Student: For benzene we wrote Ψ = K₁ + K₂ + b(D₁ + D₂ + D₃), with two Kekulé structures K and three Dewar structures D, and turned b into weights. All six bonds had the same exchange constant. I want to do the same with the three Kekulé structures of naphthalene, but its bonds are not all equivalent. What allows me to give them one constant?

Lecturer: It is an assumption, so let us find where it enters and then drop it. First the premises that we keep. Each carbon atom carries one π orbital with one electron, so the structures are covalent and differ in how the spins are paired. The overlap between orbitals on different atoms is set to zero in the normalisation, and the energy is given by the spin Hamiltonian

H = Q + Σ J_ij P_ij.

The sum runs over bonded neighbours, Q does not depend on spin, and P_ij exchanges the spins of atoms i and j. Our sign convention is J_ij > 0: a singlet pair has P_ij = −1 and is lowered by J_ij. Write J_ij = J k_ij, where J is the constant of benzene. The assumption in question is k_ij = 1 for every bond.

Student: A structure is a product of singlet pairs, and each pair has an arbitrary sign. Until you fix those, the sign of b means nothing.

Lecturer: Number the atoms so that every bond joins an odd atom to an even one, and write each pair with its odd atom first:

(i,j) = [α(i)β(j) − β(i)α(j)]/√2,

where α and β are spin up and spin down. In terms of Pauli matrices, P_ij = (1 + σ_i·σ_j)/2. Define the pairing operator ĝ_ij = −σ_i·σ_j/3, which gives 1 on a singlet pair. Then P_ij = 1/2 − (3/2)ĝ_ij, and

H = Q + (J/2) Σ k_ij − (3J/2) G, with G = Σ k_ij ĝ_ij.

For given couplings the first two terms are constants, so the ground state belongs to the largest eigenvalue y of G. For a combination Ψ = Σ c_X X of structures X, the variational equations are

Σ_Y (G_XY − y S_XY) c_Y = 0,   (1)

with S_XY = ⟨X|Y⟩ and G_XY = ⟨X|G|Y⟩.

Student: You have just set the orbital overlap to zero. Why is S not the unit matrix?

Lecturer: Because the spin functions overlap. Superpose the pairings of X and Y. They form closed loops, called islands; a pair common to both counts as an island of two atoms. A spin configuration occurs in both structures when the spins alternate around every island, and that can happen in two ways per island. Within an island the odd atoms then have the same spin, so X and Y give the configuration the same sign. With n pairs, each such configuration contributes 1/2ⁿ, and ν islands give

S_XY = 2^(ν − n).

Now insert σ_iz σ_jz for a bond. If i and j lie in the same island, their spins are opposite and the factor is −1. If they lie in different islands, the two spins vary independently and the sum vanishes. Both structures are singlets, so the x and y components contribute the same as z. The matrix element of ĝ_ij is therefore S_XY in the first case and zero in the second, and

G_XY = S_XY × (sum of k_ij over the bonds with both ends in one island).   (2)

Student: So S contains no coupling at all, and the assumption enters in (2).

Lecturer: Yes. It turns the sum of couplings into a count of bonds. For benzene the structures are

K₁ = (1,2)(3,4)(5,6), K₂ = (3,2)(5,4)(1,6),
D₁ = (1,4)(3,2)(5,6), D₂ = (5,2)(3,4)(1,6), D₃ = (1,2)(3,6)(5,4).

The overlap is 1/4 between the two Kekulé structures, 1/2 between a Kekulé and a Dewar structure, and 1/4 between two Dewar structures. The determinant of S is not zero, so these structures span the five singlet states of six spins. Counting bonds gives diagonal elements of G equal to 3 for a Kekulé and 2 for a Dewar structure. The off-diagonal elements, in the order of the overlaps, are 3/2, 2 and 3/2. For our Ψ, equation (1) reduces to

9/2 + 6b = y(5/4 + 3b/2),
4 + 5b = y(1 + 3b/2).

Eliminating y leaves 3b² + b − 1 = 0, with y = 2 + 4b. The positive root is

b = (√13 − 1)/6 = 0.434, with y = 3.74.

The negative root has a smaller y, the combination K₁ − K₂ has y = 2, and the differences of Dewar structures have y = 2/3. We have therefore found the ground state, and it is not degenerate.

Student: With structures that overlap, I don't see a unique way of turning coefficients into weights.

Lecturer: We carry two definitions, both adding up to 1. For real coefficients, the normalised squares and the Chirgwin–Coulson weights are

w_X = c_X² / Σ_Y c_Y²,
W_X = c_X (Σ_Y S_XY c_Y)/N, with N = ⟨Ψ|Ψ⟩.

The second shares each overlap term of the norm equally between its two structures. In benzene the squares give 1/(2 + 3b²) = 0.390 per Kekulé structure and b²/(2 + 3b²) = 0.073 per Dewar structure. The norm is N = 5/2 + 6b + 9b²/2, so the Chirgwin–Coulson weights are (5/4 + 3b/2)/N = 0.319 and b(1 + 3b/2)/N = 0.120.

Student: Suppose I make the six couplings slightly unequal. Does the division between Kekulé and Dewar structures change?

Lecturer: Not in first order. Regard the summed Kekulé weight T, in either definition, as a function of the six couplings. It is differentiable because the ground state is not degenerate. Turning the hexagon by one step permutes the bonds cyclically. Up to a common sign it also exchanges K₁ with K₂ and permutes the Dewar structures, so it leaves T unchanged. The six derivatives ∂T/∂k_ij are thus equal at the uniform point. Multiplying all couplings by one factor changes no eigenvector, so the six derivatives also add up to zero. Each of them vanishes.

Student: Then the assumption is harmless in first order, and I can use it for naphthalene too.

Lecturer: The scaling step carries over, but the equality of the derivatives needed a symmetry that takes any bond into any other. Number the ten atoms of naphthalene around the perimeter, with the central bond joining 5 and 10. Let the couplings keep the two mirror symmetries of the skeleton. There are then four classes:

k = p for the bonds 1–2, 3–4, 6–7 and 8–9;
k = q for the bonds 2–3 and 7–8;
k = s for the bonds 4–5, 5–6, 9–10 and 10–1;
k = t for the central bond 5–10.

The three Kekulé structures are

A = (1,2)(3,4)(5,10)(7,6)(9,8),
B = (3,2)(5,4)(1,10)(7,6)(9,8),
C = (1,2)(3,4)(5,6)(7,8)(9,10).

The mirror through the central bond exchanges B and C. Both mirrors take the pairing of A into itself, since A is the one structure that pairs the central bond. No symmetry fixes how the weight is divided between A and the other two.

Student: Ten spins have 42 singlet states. You are leaving out every structure with a long bond.

Lecturer: That is a further premise, and we hold it fixed: we solve (1) in the span of A, B and C, and all weights refer to that span.

Superposing A and B gives one island of six atoms and two of two atoms, so S_AB = S_AC = 1/4. Superposing B and C gives a single island of ten atoms, so S_BC = 1/16. Equation (2) then gives

G_AA = 4p + t,
G_BB = G_CC = 2p + q + 2s,
G_AB = G_AC = (4p + q + 2s + t)/4,
G_BC = (4p + 2q + 4s + t)/16.

The central bond counts in G_BC although neither B nor C pairs it, because both its ends lie in their common island.

Student: Four couplings, less one overall scale, leave three unknown ratios. With that much freedom you can get any correction you like.

Lecturer: The three ratios enter through one combination. Subtract (4p + t)S from G, which shifts the eigenvalue to z = y − (4p + t) and leaves the eigenvectors alone. Put

u = q + 2s, v = 2p + t.

In the ring 1–2–3–4–5–10, v is the sum over the three bonds that A pairs, and u is the sum over the three that B pairs. The shifted matrix has the element 0 for AA, u/4 for AB and AC, u − v for BB and CC, and u/8 for BC. After division by u it depends on the single number

δ = (v − u)/u.

Equal couplings give δ = 0. For Ψ = A + r(B + C), the rows of (1) for A and B are

r/2 = (z/u)(1 + r/2),
1/4 + r(1/8 − δ) = (z/u)(1/4 + 17r/16).

The first gives z/u = r/(2 + r). Put that into the second, multiply by 16(2 + r) and collect terms:

15r² − 4r − 8 + 16δ r(r + 2) = 0.   (3)

Student: You have assumed that B and C have the same coefficient, and you still have two roots to choose from.

Lecturer: Take δ > −1/8. The left side of (3) is positive at r = −2, negative at r = 0 and positive at large r. One root thus lies between −2 and 0 and has z < 0, and the other is positive and has z > 0. The remaining combination, B − C, has z/u = −(2 + 16δ)/15, which is negative in this range. So the positive root is the ground state. Its norm is N = 1 + r + 17r²/8, and the weights of A are

W_A = 4(2 + r)/(8 + 8r + 17r²), w_A = 1/(1 + 2r²).   (4)

In either definition B and C each take half of the remainder. With equal couplings the root is

r₀ = 2(1 + √31)/15 = 0.876,

which gives W_A = 0.410 and W_B = 0.295, or w_A = 0.395 and w_B = 0.303.

Student: Those are the numbers I would have found with the assumption. What is the first correction?

Lecturer: Put r = r₀ + r₁δ into (3) and keep the terms linear in δ:

(30r₀ − 4) r₁ + 16r₀(r₀ + 2) = 0.

Since 30r₀ − 4 = 4√31,

r₁ = −4r₀(r₀ + 2)/√31 = −1.81.

A positive δ strengthens the bonds paired in A relative to those that replace them in B and C, and it lowers the coefficient of B and C. By (4), the squared-coefficient weight of A changes by −4r₀r₁δ/(1 + 2r₀²)² = 0.987 δ.

For the Chirgwin–Coulson weight we can do without an expansion. Put m = 8δ − 1, so that (3) becomes

17r² + 2m r(r + 2) − 8 = 0.

Its positive root is r = 4/(R + m), with R = √(m² + 4m + 34). Use this quadratic to replace 17r² in the denominator of W_A:

8 + 8r + 17r² = 2(r + 2)(4 − mr) = 2(r + 2) r R.

Then W_A = 2/(rR) = (R + m)/(2R), or

W_A = 1/2 + (8δ − 1)/[2√(31 + 16δ + 64δ²)].   (5)

The Taylor series about δ = 0 begins

W_A = (1 − 1/√31)/2 + [128/31^(3/2)] δ − [544/31^(5/2)] δ² + …   (6)

The first correction is thus 0.742 δ, and the coefficient of δ² is −0.102. Each of B and C changes by half as much in the opposite direction. Equation (5) also shows that A outweighs B and C together when δ exceeds 1/8.

Student: That is a slope, and I asked for a size. You haven't even shown that δ is positive. The couplings could be unequal and still have u = v.

Lecturer: They could, and the weights would then be unchanged. To find δ we need a premise about what sets the couplings. Let x_ij be the stretch of a bond relative to the bond of benzene, and take the exchange constant to fall linearly with it:

k_ij = 1 − x_ij/L,

with a positive length L. Let Q be a sum of identical springs, one for each bond, with force constant f and rest position x₀. Writing g_ij for the expectation value of ĝ_ij, the energy is

E = Σ [ (f/2)(x_ij − x₀)² + J(1 − x_ij/L)(1/2 − 3g_ij/2) ].

We minimise it with each bond length treated as an independent variable. The energy is already stationary with respect to the coefficients of the structures, so their change drops out of the derivative, and

f(x_ij − x₀) = (J/L)(1/2 − 3g_ij/2).

Fix x₀ by requiring x = 0 for the regular benzene hexagon. There the six bonds share the eigenvalue y equally, so each has g₀ = y/6 = 0.623. Subtracting the condition for benzene gives

x_ij = −λL(g_ij − g₀), k_ij = 1 + λ(g_ij − g₀), with λ = 3J/(2fL²).   (7)

A bond that is more strongly paired becomes shorter and gains a larger coupling. The assumption of equal couplings is the limit λ → 0 of a rigid skeleton.

Student: Then you need the pairing of each bond. I would add up the weights of the structures that pair it.

Lecturer: That would miss the island rule for the overlap terms. The norm consists of 1 from AA, r² each from BB and CC, r/2 each from the cross terms of A with B and of A with C, and r²/8 from the cross terms of B with C. A bond collects those terms in which its ends share an island.

The bond 1–2 collects everything except BB. The central bond collects everything except BB and CC. The bonds 2–3 and 4–5 each collect BB, the cross terms of A with B, and those of B with C. Hence

g_p = 1 − r²/N, g_t = 1 − 2r²/N, g_q = g_s = (r/2 + 9r²/8)/N.

At r₀ these are g_p = 0.781, g_t = 0.562 and g_q = g_s = 0.371. The state that we computed with equal couplings has unequal pairings, so by (7) equal couplings are not an equilibrium for any λ > 0.

Now insert (7) into u and v. With Γ = 2g_p + g_t − 3g_q,

δ = λΓ / {3[1 + λ(g_q − g₀)]}.   (8)

To first order in λ we evaluate Γ at r₀, where it is Γ₀ = 1.01, and obtain δ = λΓ₀/3. That is positive, which settles the sign. Equation (6) then gives the first correction in terms of the stiffness of the skeleton:

ΔW_A = [128/31^(3/2)] λΓ₀/3 = 0.250 λ.   (9)

Student: And how large is λ?

Lecturer: Take as assumed parameters of the model J = 1.5 eV, f = 50 eV/Å² and L = 0.5 Å. They give λ = 0.18. To first order, the bonds of class p change in length by -0.014 Å, those of classes q and s by 0.023 Å, and the central bond by 0.005 Å. The couplings become p = 1.029, q = s = 0.955 and t = 0.989.

The first-order value of δ is 0.0607, and (9) gives ΔW_A = 0.045. The Chirgwin–Coulson weight of A rises from 0.410 to 0.455, by 11 percent of its value. The weights of B and C each fall from 0.295 to 0.272.

Student: In benzene the two definitions of the Kekulé weight differ by 0.070. That is more than your correction. Why should I care about a shift smaller than the ambiguity in the thing being shifted?

Lecturer: Make the comparison within one molecule. For A in naphthalene the two definitions differ by 0.0155 at equal couplings, and the correction is 2.9 times that difference. Nor does it disappear with the other definition: w_A rises by 0.060, from 0.395 to 0.455. A change of definition reassigns the terms of one fixed wavefunction, whereas δ changes r and so changes the wavefunction itself.

Student: I still distrust the first order. If A gains weight, its bonds are more strongly paired, so they shorten further and A gains again.

Lecturer: That feedback is contained in (8), provided we evaluate Γ and g_q at the new r. Solve (3) for δ and equate the two expressions:

(8 + 4r − 15r²)/[16r(r + 2)] = λΓ(r) / {3[1 + λ(g_q(r) − g₀)]}.

For our λ this has a root between 1/2 and r₀, at r = 0.752. There Γ has grown to 1.21 and δ to 0.0762. Equations (4) give W_A = 0.466 and W_B = 0.267, or w_A = 0.469 and w_B = 0.265.

The self-consistent shift of W_A is 0.056, and the first correction (9) supplies 81 percent of it. The remainder comes from the growth of δ. The δ² term of (6) has the opposite sign, and at the self-consistent δ it amounts to −5.9 × 10⁻⁴, less than a tenth of that remainder in magnitude. Since δ stays below 1/8, A gains weight but does not outweigh B and C together.

Compare the self-consistent weights of A with their first-order lines as λ grows from the rigid skeleton, λ = 0, with the span of A, B and C held fixed. In both definitions the feedback lifts the weight above its line, and the gap widens as the skeleton softens. Our λ = 0.18 lies below λ = 0.26, where the self-consistent W_A reaches 1/2.

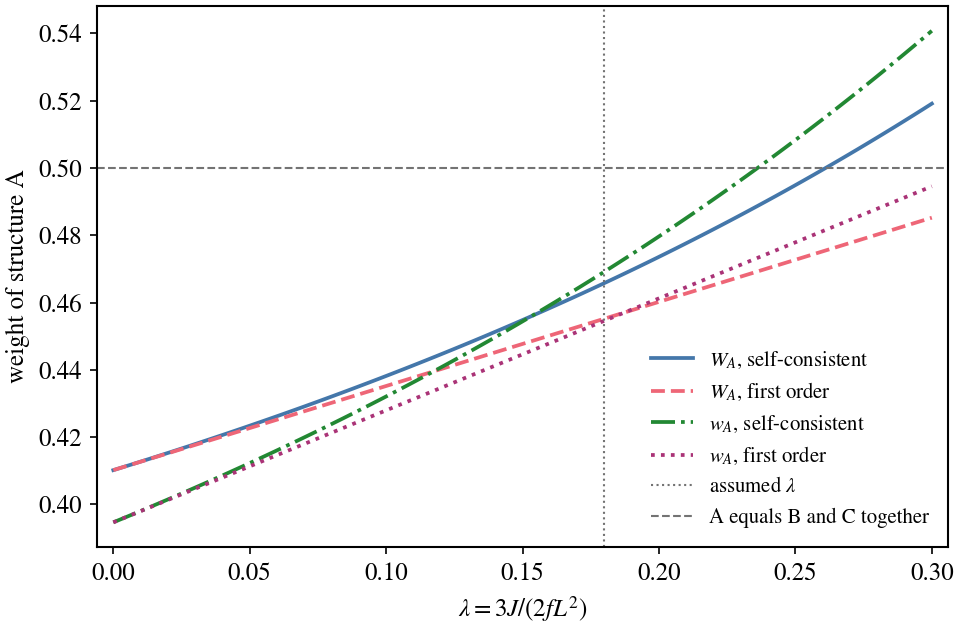

Student: Then which of these statements survive if I reject your springs?

Lecturer: Equations (3) to (6) do. They rest on covalent structures without orbital overlap, exchange between bonded neighbours, the span of the three Kekulé structures, couplings with the symmetry of the skeleton, and δ > −1/8. Under those premises the weights depend on the couplings through δ, and the weight of A changes in first order, unlike the summed Kekulé weight of benzene. The positive sign of δ and equation (9) need the linear law for the couplings and the identical springs as well. The size of the shift, 0.045 in first order and 0.056 with the feedback, belongs to that model with the three assumed values of J, f and L.